# The energy penalty of a well-mixed plasma against plug flow

## One dimensionless group

**Student:** Take a toroidal plasma source that treats the CHF$_3$ in the exhaust of an oxide etcher. If the power, the flow and the chemistry are fixed, why should the mixing of the gas change the fraction destroyed?

**Lecturer:** Because the destruction rate depends on the concentration that the power meets. Here are the premises. The flow is steady. Gas volumes are referred to standard conditions, 273.15 K and 1 atm, and the gas is ideal. The CHF$_3$ is a dilute additive that moves with its carrier, and we take the total standard volume flow $Q$ to be the same at every stage between inlet and outlet. Let $c$ be the number of CHF$_3$ molecules per standard volume, with inlet value $c_0$. An element of plasma that absorbs the power $dP$ destroys

$$d\dot N=\frac{c\,dP}{\beta}\tag{1}$$

molecules per unit time, and none are formed again. This is first-order destruction with a rate constant proportional to the power density. The energy constant $\beta$, an energy per standard volume, is taken to be independent of concentration, power density and flow pattern.

The efficiency $\eta=1-c_{\rm out}/c_0$ counts the CHF$_3$ removed, whatever it turns into. The specific input energy (SIE) is $\varepsilon=P/Q$, where $P$ is the total absorbed power.

**Student:** You have left out the volume. A larger torus holds the gas longer, so it should destroy more.

**Lecturer:** Put the volume $V$ in. Equation (1) is linear in $c$, so $c_0$ cancels from $\eta$. For a given flow pattern and a given distribution of the power over the volume, that leaves $P$, $Q$, $\beta$ and $V$. The product $P^{a_1}Q^{a_2}\beta^{a_3}V^{a_4}$ is dimensionless when the powers of energy, time and volume vanish:

$$a_1+a_3=0,\qquad a_1+a_2=0,\qquad a_2-a_3+a_4=0.$$

These give $a_2=a_3=-a_1$ and $a_4=0$. There is one group,

$$x=\frac{P}{\beta Q}=\frac{\varepsilon}{\beta},$$

and the volume is absent from it. Doubling $V$ at fixed $P$ doubles the residence time and halves the power density. The flow pattern and the distribution of the power decide which function of $x$ the efficiency is.

## Two balances

**Student:** Then dimensional analysis cannot tell a tube from a stirred vessel.

**Lecturer:** For that we need the particle balances. In plug flow the gas is uniform across the channel and does not mix along it. Then $Q\,dc=-c\,dP/\beta$, which integrates to $c_{\rm out}=c_0e^{-x}$, however the power is distributed along the channel. In one stirred cell the concentration is uniform and equal to the outlet value, so

$$Q\,(c_0-c_{\rm out})=\frac{c_{\rm out}P}{\beta}.$$

Write $s=1-\eta$ for the surviving fraction, and use the subscript p for plug flow and 1 for one cell:

$$s_{\rm p}=e^{-x},\qquad s_1=\frac{1}{1+x}.\tag{2}$$

Now prescribe the efficiency and define $L=\ln(1/s)$. The required values of $x$ are $x_{\rm p}=L$ and $x_1=e^L-1$, so the required energies are

$$\varepsilon_{\rm p}=\beta\ln\frac{1}{1-\eta},\qquad \varepsilon_1=\beta\,\frac{\eta}{1-\eta}.\tag{3}$$

The penalty is their ratio,

$$\Pi=\frac{\varepsilon_1}{\varepsilon_{\rm p}}=\frac{\eta}{(1-\eta)\ln[1/(1-\eta)]}=\frac{e^L-1}{L}.\tag{4}$$

Both $\beta$ and $Q$ have cancelled.

**Student:** Both reactors remove the same number of molecules by the same chemistry. What does the extra energy buy?

**Lecturer:** By (1), removing one molecule costs the energy $\beta/c$. Plug flow removes its first molecules at the low price $\beta/c_0$ and reaches the high price $\beta/c_{\rm out}$ at the exit. The cell dilutes the incoming gas to $c_{\rm out}$ at once and pays the exit price for every molecule. The penalty is the exit price divided by the average price in plug flow.

## Low and high efficiency

**Student:** At low efficiency those prices are almost equal, so the penalty should disappear.

**Lecturer:** It tends to 1. Expand the exponential in (4):

$$\Pi=\sum_{n=0}^{\infty}\frac{L^n}{(n+1)!}=1+\frac L2+\frac{L^2}{6}+\dots\tag{5}$$

Every coefficient is positive, so $\Pi$ exceeds 1 for $0<\eta<1$ and rises monotonically with $\eta$. Inserting $L=\eta+\eta^2/2+\dots$ gives the regime $\eta\ll1$:

$$\Pi=1+\frac{\eta}{2}+\frac{5\eta^2}{12}+O(\eta^3).$$

For the opposite regime, $s\ll1$, write (4) as

$$\Pi=\frac{1}{s\ln(1/s)}\,(1-s).$$

The first factor is the leading form, and the relative correction is $-s$. Since $s\ln(1/s)$ tends to zero, the penalty diverges as $\eta\to1$.

**Student:** But the plug-flow energy diverges too. Neither reactor destroys everything at finite power.

**Lecturer:** They diverge at different rates. Ask for ten times less CHF$_3$ at the outlet. In plug flow $x_{\rm p}$ becomes $x_{\rm p}+\ln10$, a fixed addition. In the cell $x_1=1/s-1$ becomes $10x_1+9$, more than a tenfold increase.

Define the crossover between the two regimes by $\Pi=2$, which means $e^L=1+2L$. Because $\Pi$ is monotonic there is one positive root. It is $L_*$ = 1.256, corresponding to an efficiency of 0.715. Above that efficiency, mixing more than doubles the energy.

**Student:** My power supply is fixed, so I would rather compare efficiencies at equal $x$. At high power both approach 1, and the difference goes away.

**Lecturer:** Expand (2) at both ends. For $x\ll1$,

$$\eta_{\rm p}=x-\frac{x^2}{2}+\dots,\qquad \eta_1=x-x^2+\dots,$$

so the reactors agree in first order. For $x\gg1$ the cell leaves $s_1=1/x-1/x^2+\dots$, against $e^{-x}$ in plug flow. The gap $\eta_{\rm p}-\eta_1=1/(1+x)-e^{-x}$ does vanish at both ends. It is largest where its derivative is zero, at $e^x=(1+x)^2$. Taking the square root shows that this is $x=2L_*$, and the gap there is 0.204. The ratio of the emissions, however, is $s_1/s_{\rm p}=e^x/(1+x)$, which grows without bound.

## Numbers for a model source

**Student:** An unbounded ratio need not be large at the target I have to meet.

**Lecturer:** Then take a definite case. The exhaust flow is 100 standard cm³/s with a CHF$_3$ mole fraction of 0.01, so that $c_0$ = 2.69 × 10¹⁷ cm⁻³. The source can deliver 6 kW to the gas, and the target is $\eta$ = 0.99. For the energy constant I assume $\beta$ = 3 J/cm³. Every result that follows from this value belongs to the model. The power scale is $\beta Q$ = 300 W, and (3) and (4) give:

| Efficiency $\eta$ | Plug-flow power (kW) | One-cell power (kW) | Penalty $\Pi$ |
|---|---|---|---|
| 0.5 | 0.208 | 0.300 | 1.44 |
| 0.9 | 0.691 | 2.70 | 3.91 |
| 0.99 | 1.38 | 29.7 | 21.5 |
| 0.999 | 2.07 | 300 | 145 |

At the target the SIE is 13.8 J/cm³ in plug flow and 297 J/cm³ in the cell. The energy per molecule destroyed, $\varepsilon/(\eta c_0)$, is 324 eV and 6970 eV respectively. The available power corresponds to $x$ = 20. That is more than plug flow needs, but one stirred cell reaches an efficiency of 0.952 and misses the target.

**Student:** You gave both reactors the same $\beta$. Suppose the stirred plasma has the better chemistry.

**Lecturer:** Let its energy constant be smaller by a factor $g>1$. The energy ratio becomes $\Pi/g$. Since $\Pi$ rises from 1 without bound, each finite $g$ has one break-even efficiency, given by $(e^L-1)/L=g$, above which plug flow needs less energy. For an assumed $g$ = 10 the break-even efficiency is 0.973, still below our target.

## The distribution of exposures

**Student:** Why is plug flow the reference? Some other flow pattern might beat it.

**Lecturer:** Under (1), none does. Let an element of the reactor contain the standard volume $dV_s$ of gas. Its destruction rate constant is $k=(dP/dV_s)/\beta$. Follow a molecule to the outlet as though it were indestructible, and add up its exposure $u=\int k\,dt$. The probability of surviving that path is $e^{-u}$. In steady flow an entering molecule spends on average the time $dV_s/Q$ in each element that the feed reaches. Power absorbed elsewhere adds nothing to $u$, so take the feed to reach all of the powered volume. Then the mean exposure is

$$\langle u\rangle=\int\frac{k\,dV_s}{Q}=\frac{P}{\beta Q}=x$$

for any such flow pattern. The exponential is convex, and Jensen's inequality gives

$$s=\langle e^{-u}\rangle\ge e^{-x}.$$

Equality requires that all molecules receive the same exposure, as they do in plug flow.

The spread of exposures also fixes the first correction. Let the variance of $u$ be $vx^2$, with $v$ a finite constant fixed by the flow pattern and the distribution of the power. Then $s=1-x+(1+v)x^2/2+\dots$, hence $L=x-vx^2/2+\dots$, and the penalty at low efficiency is

$$\frac{x}{L}=1+\frac{vL}{2}+\dots$$

**Student:** A finite variance does not explain a divergence.

**Lecturer:** The divergence comes from the smallest exposures. In a stirred cell a molecule has a constant probability per unit time of leaving, so $u$ has the probability density $e^{-u/x}/x$. This has $v=1$, in agreement with (5), and averaging $e^{-u}$ over it returns $1/(1+x)$. The fraction of molecules with $u<1$ is $1-e^{-1/x}$, which at large $x$ falls as $1/x$. Integrating $e^{-u}e^{-u/x}/x$ from 0 to 1 shows that they make up the share $1-e^{-1-1/x}$ of the survivors, which is more than half at any power. Most of the emission is gas that left before it was treated.

## Several cells

**Student:** Then I could stop the early departures by putting a second cell behind the first.

**Lecturer:** Take $N$ cells in series, with cell $i$ receiving the part $x_i$ of the total $x$. Each divides the concentration by $1+x_i$. By the inequality of the arithmetic and geometric means, the product of these factors at fixed total is largest when the power is shared equally. Then $s=(1+x/N)^{-N}$, and

$$x_N=N\left(e^{L/N}-1\right),\qquad \Pi_N=\frac{x_N}{L}=\frac{e^{L/N}-1}{L/N}.\tag{6}$$

This is (4) with $L$ replaced by $L/N$, so its limits carry over. For $N\gg L$,

$$\Pi_N=1+\frac{L}{2N}+\frac{L^2}{6N^2}+\dots$$

For $N\ll L$ the leading form is $Ns^{-1/N}/L$, with the relative correction $-s^{1/N}$. The penalty still diverges for each finite $N$, but with a weaker power of $1/s$. The crossover $\Pi_N=2$ lies at $N=L/L_*$.

At our target $L/L_*$ = 3.67, so four cells are the fewest that bring the penalty below 2. Two cells need 5.40 kW in total, three need 3.28 kW, and four need 2.59 kW. Two cells already fit within the available power.

## The torus as a loop

**Student:** A torus is a ring, and gas can circulate around it without being mixed everywhere at once. I doubt that it counts as one stirred cell.

**Lecturer:** We can derive when it does. Model the ring as two arcs. The forward arc carries the flow $(1+R)Q$ in plug flow and absorbs all the power. At its end the flow $Q$ leaves, and $RQ$ returns through an unpowered arc to mix with the feed. The recycle ratio $R$ is a second dimensionless group.

The forward arc starts at the concentration $c_0(1+Rs)/(1+R)$, and one pass multiplies this by $e^{-x/(1+R)}$. The steady state therefore satisfies

$$s=\frac{1+Rs}{1+R}\,e^{-x/(1+R)}.$$

Solving for $x$, with $x_1=1/s-1$ as before,

$$x_R=(1+R)\ln\left(1+\frac{x_1}{1+R}\right).\tag{7}$$

With $t=x_1/(1+R)$, the derivative with respect to $R$ is $\ln(1+t)-t/(1+t)$. This vanishes at $t=0$ and increases with $t$, so it is positive: more circulation costs more energy. At $R=0$ the derivative equals $L-\eta$, which gives the weak-circulation regime,

$$x_R=L+R\,(L-\eta)+O(R^2).$$

For $1+R\gg x_1$, expanding the logarithm gives

$$x_R=x_1\left[1-\frac{x_1}{2(1+R)}+\dots\right].$$

The loop thus runs from plug flow to the stirred cell. The expansion parameter reaches 1 at $1+R=x_1$, where $x_R=x_1\ln2$, and we take this as the crossover.

**Student:** So $R\gg1$ is not enough to make the ring well mixed?

**Lecturer:** The condition is $1+R\gg\eta/(1-\eta)$, and it depends on the target. At ours the crossover lies at $R$ = 98. For an assumed $R$ = 10, equation (7) requires 7.60 kW, a penalty of 5.50 against 21.5 for the cell. The available power meets the target up to $R$ = 6.56.

**Student:** Then at fixed $R$ your condition fails as $\eta\to1$, and the divergence is in doubt.

**Lecturer:** For the loop it disappears. Rewrite (7) as

$$\frac{x_R}{L}=(1+R)\left[1-\frac{\ln(1+R)}{L}+\frac{\ln(1+Rs)}{L}\right].$$

For $R>0$ the bracket is less than 1, and it tends to 1 as $s\to0$, with the leading correction $-\ln(1+R)/L$. The penalty saturates at $1+R$. Every molecule must cross the forward arc at least once, so none has an exposure below $x/(1+R)$. The divergence in (4) belongs to taking $R\to\infty$ first, which removes that minimum exposure.

The penalty is plotted against the surviving fraction $s$ for one cell, for two and four cells that share the power equally, and for the loop with $R$ = 10. All four curves start near 1 at low efficiency, on the right, where the loop behaves almost like one cell. As $s$ falls the penalties of the cells grow without bound, more slowly the more cells there are, while the loop stays below $1+R$ = 11 and, beyond our target, becomes cheaper than two cells.

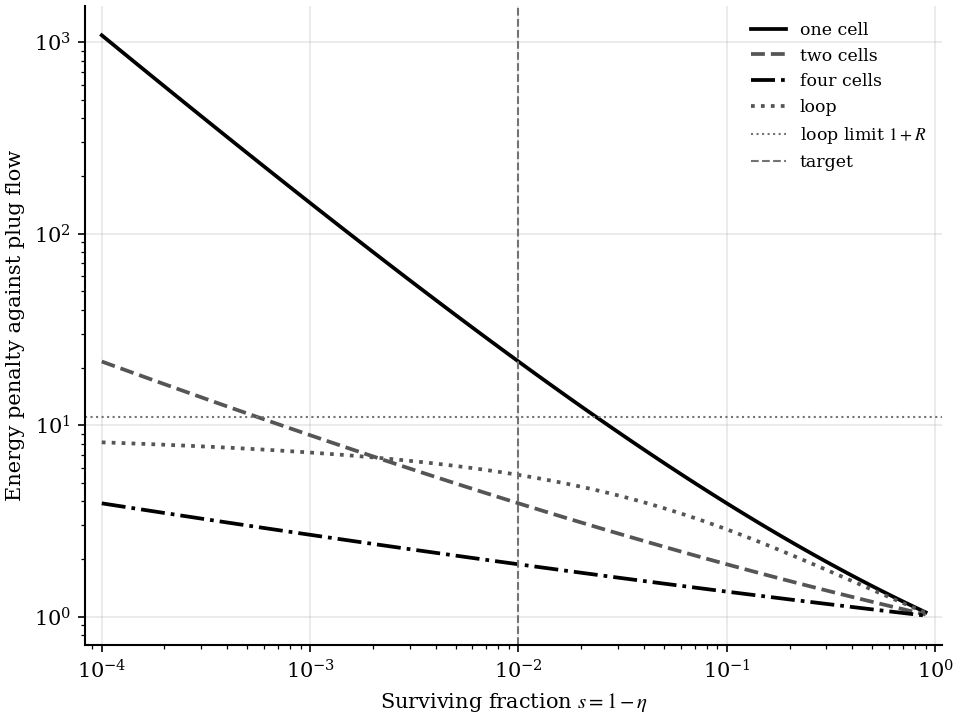

## Bypass

**Student:** Is the stirred cell at least the worst case?

**Lecturer:** No. Let a fraction $b$ of the feed pass around the plasma, while the rest goes through a stirred cell that absorbs all the power. Adding the two streams gives

$$s=b+\frac{1-b}{1+x/(1-b)},$$

and for $b<s$ the requirement is

$$x_b=\frac{(1-b)\,\eta}{s-b}=\frac{\eta^2}{s-b}+\eta.\tag{8}$$

For $b\ll s$ this is $x_b=x_1(1+bx_1+\dots)$, so the bypass fraction enters multiplied by $x_1$. As $b$ approaches $s$, the pole in (8) dominates, with $\eta$ as the additive correction. For $b\ge s$ no finite power reaches the target.

The energy is twice that of the plain cell at $b=s/(2-s)$, which is 0.00503 for our target. An assumed bypass fraction of 0.002 raises the one-cell power from 29.7 kW to 37.1 kW.

## Concentration and dilution

**Student:** My last objection is to (1) itself. Its price $\beta/c$ falls toward zero as the concentration rises. I would put a floor under the energy spent on one molecule.

**Lecturer:** Add a fixed energy $w$ per molecule destroyed, so that the price is $\beta/c+w$ and

$$d\dot N=\frac{c\,dP}{\beta+wc}.$$

The inlet concentration now matters, through the group $\sigma=wc_0/\beta$. Both reactors remove $\eta c_0$ molecules per standard volume, so both pay the same additional energy $w\eta c_0$:

$$\varepsilon_{\rm p}=\beta\,(L+\sigma\eta),\qquad \varepsilon_1=\beta\,(x_1+\sigma\eta).\tag{9}$$

Their ratio $\Pi_\sigma$ obeys

$$\Pi_\sigma-1=\frac{\Pi-1}{1+\sigma\eta/L}.\tag{10}$$

For $\sigma\ll L/\eta$ the first-order penalty returns with a reduction,

$$\Pi_\sigma=\Pi-(\Pi-1)\frac{\sigma\eta}{L}+\dots$$

For $\sigma\gg L/\eta$ the fixed cost dominates the plug-flow energy, and

$$\Pi_\sigma=1+(\Pi-1)\frac{L}{\sigma\eta}+\dots$$

At the crossover $\sigma=L/\eta$ the excess of the penalty over 1 is halved.

For an assumed $w$ = 30 eV our model has $\sigma$ = 0.430, below the crossover value of 4.65. The penalty falls from 21.5 to 19.8.

**Student:** Then a large fixed cost does remove the penalty.

**Lecturer:** It lowers the ratio by raising both energies. By (9) the extra power is $\beta Q\,(x_1-L)$ whatever the value of $\sigma$, and at our target that is 28.3 kW. Moreover, at any finite $\sigma$ the denominator in (10) tends to 1 as $\eta\to1$, so the ratio still diverges.

**Student:** And if I add purge gas ahead of the source?

**Lecturer:** Hold the CHF$_3$ flow $Qc_0$, the target, $\beta$ and $w$ fixed. Multiplying (9) by $Q$ gives the powers

$$P_{\rm p}=\beta QL+w\eta Qc_0,\qquad P_1=\beta Qx_1+w\eta Qc_0.$$

The second term of each is unchanged by the purge, while the first grows in proportion to $Q$. Doubling the total flow therefore doubles the extra power of the cell, to 56.6 kW in our model. It also halves $\sigma$, so dilution drives the ratio toward the full first-order penalty (4).